# Choosing rotation angles for a singlet filter

**Need.** A model chain of six hydrogen atoms, 200 pm apart, is described by one unrestricted Hartree–Fock determinant $\Phi$ (minimal basis), which mixes singlet with higher spins. Extract the singlet's weight $w_0$ to within 0.02 and its energy $E_0$ to within 0.02 aJ, using as few spin rotations as possible.

**Follow the determinant as its spins turn.** Its singlet part stays unchanged, while the other parts vary with angle. At each $\beta$ we record the overlap $n=\langle\Phi|\hat R(\beta)|\Phi\rangle$ and the ratio $\varepsilon=\langle\Phi|\hat H\hat R(\beta)|\Phi\rangle/n$.

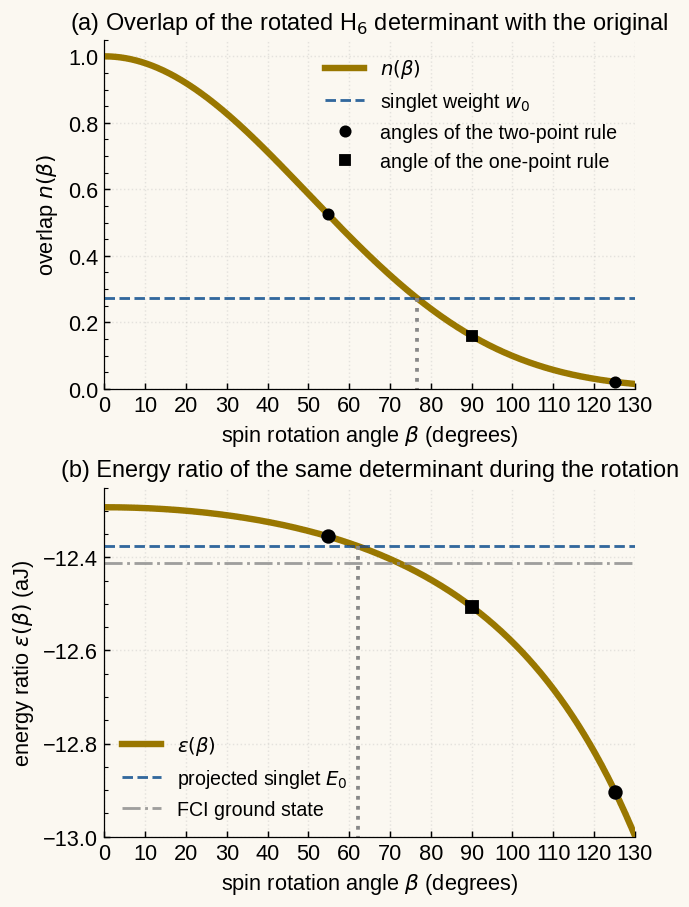

**One angle?** The dotted lines mark where each curve meets its singlet value. Carry the angle from (a) down to (b): there $\varepsilon$ has already sunk below the full configuration interaction (FCI) ground state, about 0.06 aJ under $E_0$. It can do so because it links two different states and is no expectation value. Carry the angle from (b) up to (a), and the overlap is about 0.16 too large. No single angle meets both tolerances.

**Two angles?** Use the round markers, with equal quadrature weights. The overlaps average to

$$w_0\approx\tfrac12(0.525+0.02)\approx0.27.$$

For the energy, each $\varepsilon$ counts in proportion to its overlap. The far marker lies about 0.55 aJ below the near one, but its share is only $0.02/0.545\approx4\%$. It therefore lowers the near marker's energy by about 0.02 aJ, which lands on the blue line in (b).

**Choice: the two-point rule.** Its quadrature error is zero, so the full tolerances remain for numerical error. The margin in polynomial degree is also zero: three up–down orbital pairs make $n$ and $n\varepsilon$ cubic in $\cos\beta$, and two Gauss–Legendre points are exact only through cubics. A fourth such pair, with imperfect orbital overlap, would call for a third angle.